The quantum defect $\delta$ of a level $n$ follows from its distance to the ionisation limit, $T = Ry/(n-\delta)^2$, where $Ry$ is the Rydberg energy. If the assumed limit is too high by $\varepsilon$, you get $\delta'$ instead. The map shows what happens for the $ns$ levels of a sodium model (Hartree-Fock core plus core polarisation).

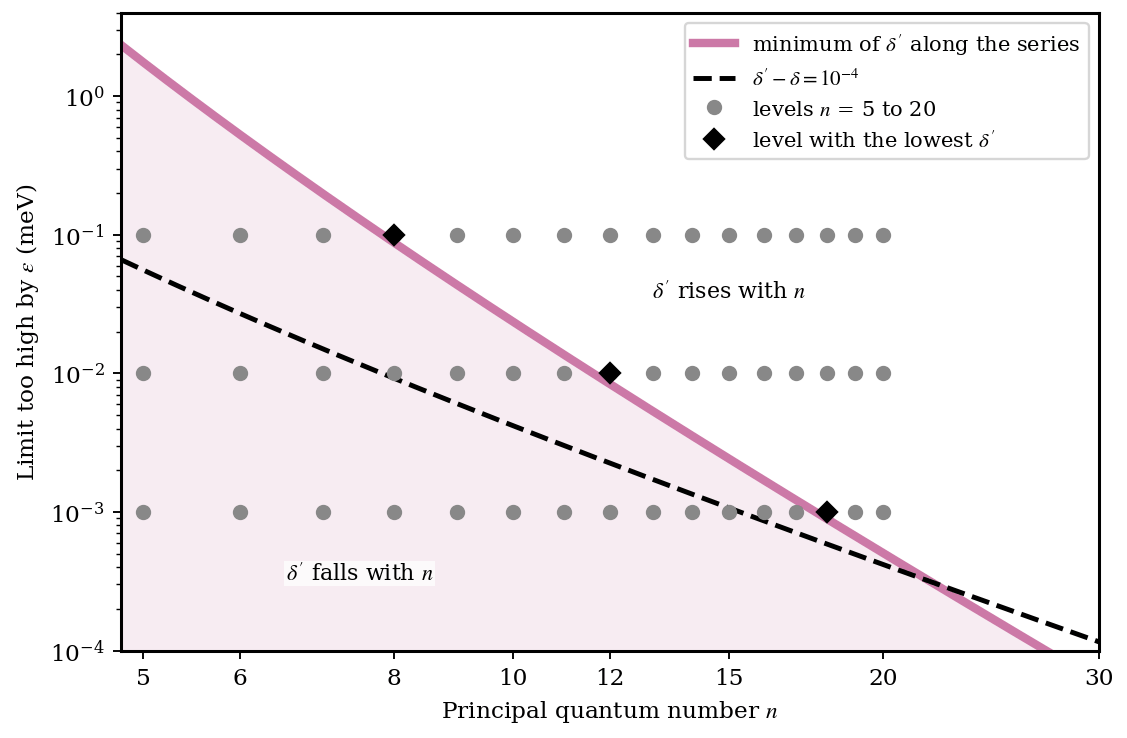

**One row.** Each row of dots is one series analysed with one wrong limit. Walk right: $\delta'$ falls through the shading, bottoms out at the diamond, then rises.

**Pink line.** It joins the turning points. The true defect falls ever more slowly with $n$, while the error adds $\varepsilon(n-\delta)^3/(2Ry)$. The pink line marks where the two slopes cancel, so $\varepsilon \propto (n-\delta)^{-5}$.

**Dashed line.** Here the added error alone equals $10^{-4}$, so $\varepsilon \propto (n-\delta)^{-3}$: a gentler descent.

**The wedge between them.** Suppose your series ends at $n = 10$. Read both lines there and divide: pink is nearly six times higher. The last defect can therefore be wrong by almost $6\times10^{-4}$ with no upturn to warn you.

**The crossing.** Find its $n$. Only a series reaching well past it turns upward before its last defect is off by $10^{-4}$. Do the dots get that far?